CHARGE COLLECTED BY ONE JUNCTION AMONG MANY: COMMENTS ON THE ADJOINT THEOREM

[1] What is being followed
Let Ω be a bounded, field-free part of a doped semiconductor substrate, outside the depletion layers. Its boundary consists of flat faces, divided by smooth edge curves into junction faces S₁, S₂, …, other sinks such as ohmic contacts, and reflecting faces S_R. Let ν be the unit normal pointing out of Ω. A particle track creates n₀(r) electron-hole pairs per volume at t = 0. Let n(r,t) be the density of minority carriers minus its steady value in the dark. With constant diffusion coefficient D and constant lifetime T,

  ∂n/∂t = D∇²n − n/T,  n(r,0) = n₀(r).

The depletion edges stay in place and the junction voltages stay constant. The minority density on each sink then keeps its dark value, so n = 0 there. On S_R, ∂n/∂ν = 0.

[2] What is being claimed
Let e > 0 be the elementary charge and Qᵢ the magnitude of the charge that minority carriers from Ω carry through Sᵢ over all time. The outward particle flux is −D ∂n/∂ν, hence

  Qᵢ = −eD ∫₀^∞ dt ∫_{Sᵢ} (∂n/∂ν) dS.

Let Πᵢ(r) be the bounded solution of

  D∇²Πᵢ = Πᵢ/T in Ω,
  Πᵢ = 1 on Sᵢ,  Πᵢ = 0 on all other sinks,  ∂Πᵢ/∂ν = 0 on S_R.

The theorem states

  Qᵢ = e ∫_Ω n₀ Πᵢ dV.

The track enters through n₀ and the layout through Πᵢ. One solution Πᵢ therefore serves every track in the same substrate.

FIRST DERIVATION: GREEN'S IDENTITY

[3] Why time can be removed first
Take n₀ bounded. The function n·exp(t/T) obeys the diffusion equation without loss, so the maximum principle gives 0 ≤ n ≤ max(n₀)·exp(−t/T). Hence N(r) = ∫₀^∞ n dt exists. Integrating the equation for n over time, with n → 0 at late times, gives

  D∇²N − N/T = −n₀.

N vanishes on the sinks and has zero normal slope on S_R. The definition of the charge becomes

  Qᵢ = −eD ∫_{Sᵢ} (∂N/∂ν) dS.

[4] Where the source term survives
Green's second identity for N and Πᵢ reads

  D ∫_Ω (Πᵢ∇²N − N∇²Πᵢ) dV = D ∮ (Πᵢ ∂N/∂ν − N ∂Πᵢ/∂ν) dS.

On the left, insert D∇²N = N/T − n₀ and D∇²Πᵢ = Πᵢ/T. The two terms NΠᵢ/T cancel and −∫ n₀Πᵢ dV remains.

On the right, S_R contributes nothing, since both normal slopes vanish. On every sink N = 0, which removes the second term. The first term has Πᵢ = 1 on Sᵢ and Πᵢ = 0 on the other sinks. The right side is therefore D ∫_{Sᵢ} (∂N/∂ν) dS = −Qᵢ/e. Equating the sides gives Qᵢ = e ∫ n₀Πᵢ dV.

[5] Why the edges of the junctions do no harm
Πᵢ jumps where Sᵢ touches another sink, so Green's identity needs a check there. Cut out a thin tube of radius ρ around each edge and let ρ → 0. The tube's surface is proportional to ρ.

Two sinks touching in one plane: N is of order ρ and its gradient is bounded, while Πᵢ is bounded and its gradient is of order 1/ρ. The boundary integrand is bounded, and the tube contributes a term of order ρ.

A sink meeting a reflecting face in one plane: N is of order ρ^½, and both gradients are at most of order ρ^(−½). The integrand is at most of order ρ^(−½), and the tube contributes a term of order ρ^½.

Both contributions vanish. A right-angled corner with a reflecting face reduces to a flat face or to one of these cases when the substrate is mirrored in that reflecting face.

SECOND DERIVATION: PATHS OF SINGLE CARRIERS

[6] The question put to one carrier
Now drop the density equation. Let a minority carrier start at r and follow a Brownian path X(t) with mean square displacement 2Dt along each axis in the interior. It is reflected at S_R and stopped at the time τ when it first touches a sink. Independently of the path, it recombines at a random time ζ with Prob(ζ > t) = exp(−t/T). Define

  pᵢ(r) = Prob(τ < ζ and X(τ) lies on Sᵢ).

The track starts n₀ dV carriers in dV, and each delivers e to junction i with probability pᵢ. Adding expectations gives the mean charge Qᵢ = e ∫ n₀pᵢ dV. This addition doesn't require the carriers to be statistically independent of one another. It remains to show pᵢ = Πᵢ.

[7] Why the probability obeys the equation for Πᵢ
The reflected path satisfies dX = √(2D) dB − ν dℓ, where B is standard Brownian motion and ℓ grows only while X is on S_R. Apply Itô's formula to Y(t) = exp(−t/T)·Πᵢ(X(t)):

  dY = exp(−t/T) [ (D∇²Πᵢ − Πᵢ/T) dt + √(2D) ∇Πᵢ·dB − (∂Πᵢ/∂ν) dℓ ].

The first bracketed term vanishes by the equation for Πᵢ, the last by its condition on S_R. The middle term has zero mean as long as ∇Πᵢ is bounded. To secure that, stop the path also when it comes within a distance ε of any edge, and at a fixed time t. Then Πᵢ(r) equals the mean of Y at the stopping time.

[8] Removing the extra stops
An edge is a curve, and a Brownian path in three dimensions that starts off the curve meets it with probability zero. Up to time τ the path therefore keeps a positive distance from all edges, with probability one, and the ε-stop disappears as ε → 0. Since Πᵢ is bounded, the limit may be taken inside the mean. As t → ∞, the factor exp(−t/T) removes paths that have not yet reached a sink. What remains is

  Πᵢ(r) = mean of exp(−τ/T)·Πᵢ(X(τ)).

The boundary value Πᵢ(X(τ)) is 1 on Sᵢ and 0 on other sinks, and exp(−τ/T) is the probability that ζ exceeds τ. The right side is pᵢ(r), which proves the theorem again. The argument also shows that the bounded solution Πᵢ is unique, because any such solution equals pᵢ.

WHAT EACH ROUTE ASSUMES

[9] Common premises
Both routes take zero drift field, constant D and T, fixed sink faces and the boundary conditions of comment [1]. Both count only carriers that start in Ω. Pairs created inside a depletion layer are outside the integral.

[10] Separate premises
The Green route assumes that a density obeys the linear diffusion equation. It uses the symmetry of D∇² − 1/T under the stated boundary conditions, and says nothing about individual carriers. Its Qᵢ is the charge given by the density.

The path route assumes a law of motion for each carrier: Brownian steps, reflection, and recombination independent of the path. It uses neither the equation for n nor Green's identity. Its Qᵢ is a mean over possible paths.

A WORKED ARRAY

[11] A layout for which Πᵢ can be written down
Take a model photodiode array on a common doped germanium substrate, a block 0 < x < W, 0 < z < H. Three strip diodes of width w = 40 µm run along y and cover the top face z = 0 without gaps, so W = 3w = 120 µm. All other faces reflect, and H = 100 µm. The assumed transport parameters are D = 50 cm²/s and T = 500 ns. They give a diffusion length L = √(DT) = 50 µm.

For the diode on a < x < b, Πᵢ is independent of y. Put kₙ = nπ/W and κₙ = √(kₙ² + 1/L²). Then

  Πᵢ = Σₙ Aₙ cos(kₙx) cosh[κₙ(H − z)]/cosh(κₙH),  n = 0, 1, 2, …
  A₀ = (b − a)/W,
  Aₙ = (2/nπ)[sin(kₙb) − sin(kₙa)] for n ≥ 1.

Each term satisfies the equation and has zero slope on the reflecting faces. At z = 0 the sum is the cosine series of a function equal to 1 on the diode and 0 beside it. The partial sums of that series are uniformly bounded, and the maximum principle carries the bound into the block. By comment [8] the sum is therefore Πᵢ.

[12] From a density to a line
A particle enters through the back face at x₀ = 50 µm, travels parallel to z and stops at depth z₁ = 20 µm. It leaves λ = 1000 pairs per µm. Treat the line as the limit of narrow tubes of bounded density. Πᵢ is continuous along the track, so the volume integral becomes λ∫Πᵢ dz from z₁ to H:

  Qᵢ = eλ Σₙ Aₙ cos(kₙx₀) sinh[κₙ(H − z₁)]/[κₙ cosh(κₙH)].

Summed over the three diodes, A₀ gives 1 and every other coefficient gives 0. Hence

  Q₁ + Q₂ + Q₃ = eλL sinh[(H − z₁)/L]/cosh(H/L).

[13] The same charge without Πᵢ
The time-dependent problem can be solved by images. In x, a starting point has equal positive images at ±x₀ + 2mW. The fraction of the lateral distribution lying over the diode at time t is

  S(t) = ½ Σₘ Σ_± { erf[(b ∓ x₀ − 2mW)/√(4Dt)] − erf[(a ∓ x₀ − 2mW)/√(4Dt)] }.

In z, the sink at z = 0 and the reflecting face at z = H require images of sign (−1)^l at z₀ + 2lH and of the opposite sign at −z₀ + 2lH. Differentiating at z = 0 gives the arrival rate from depth z₀:

  Σ_l (−1)^l (z₀ + 2lH)/√(4πDt³) · exp[−(z₀ + 2lH)²/(4Dt)].

Integrate over z₀ from z₁ to H. The terms from the upper limit cancel in pairs l and −l − 1, leaving

  G(t) = √(D/πt) Σ_l (−1)^l exp[−(z₁ + 2lH)²/(4Dt)].

The indexes m and l run over all integers. With recombination,

  Qᵢ = eλ ∫₀^∞ exp(−t/T) S(t) G(t) dt.

[14] The numbers side by side
Collected pairs Qᵢ/e in the model:

  Diode 1: 1.12 × 10⁴ from Πᵢ, 1.12 × 10⁴ from the time integral
  Diode 2: 1.35 × 10⁴ from Πᵢ, 1.35 × 10⁴ from the time integral
  Diode 3: 6900 from Πᵢ, 6900 from the time integral

The track passes under diode 2, which receives 42.6 percent of the collected charge. Diode 1, whose edge is nearer to the track, receives more than diode 3. The total is 5.06 × 10⁻¹⁵ C, or 39.5 percent of the minority charge created. The rest is lost to recombination, since the block has no other sink.

Track position x₀ runs across the whole block in the plot of collected pairs Qᵢ/e, with w = 40 µm, H = 100 µm, L = 50 µm, z₁ = 20 µm and λ = 1000 pairs per µm held fixed. Diode 2 collects most when the track passes under its centre, where diodes 1 and 3 receive equal charges. The curves of neighbouring diodes cross slightly inside the strip of diode 2, so a track just within its edge still gives more charge to the outer neighbour.

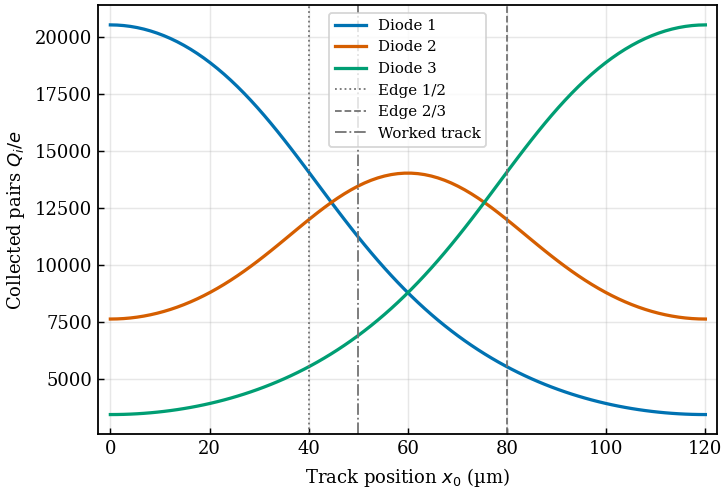

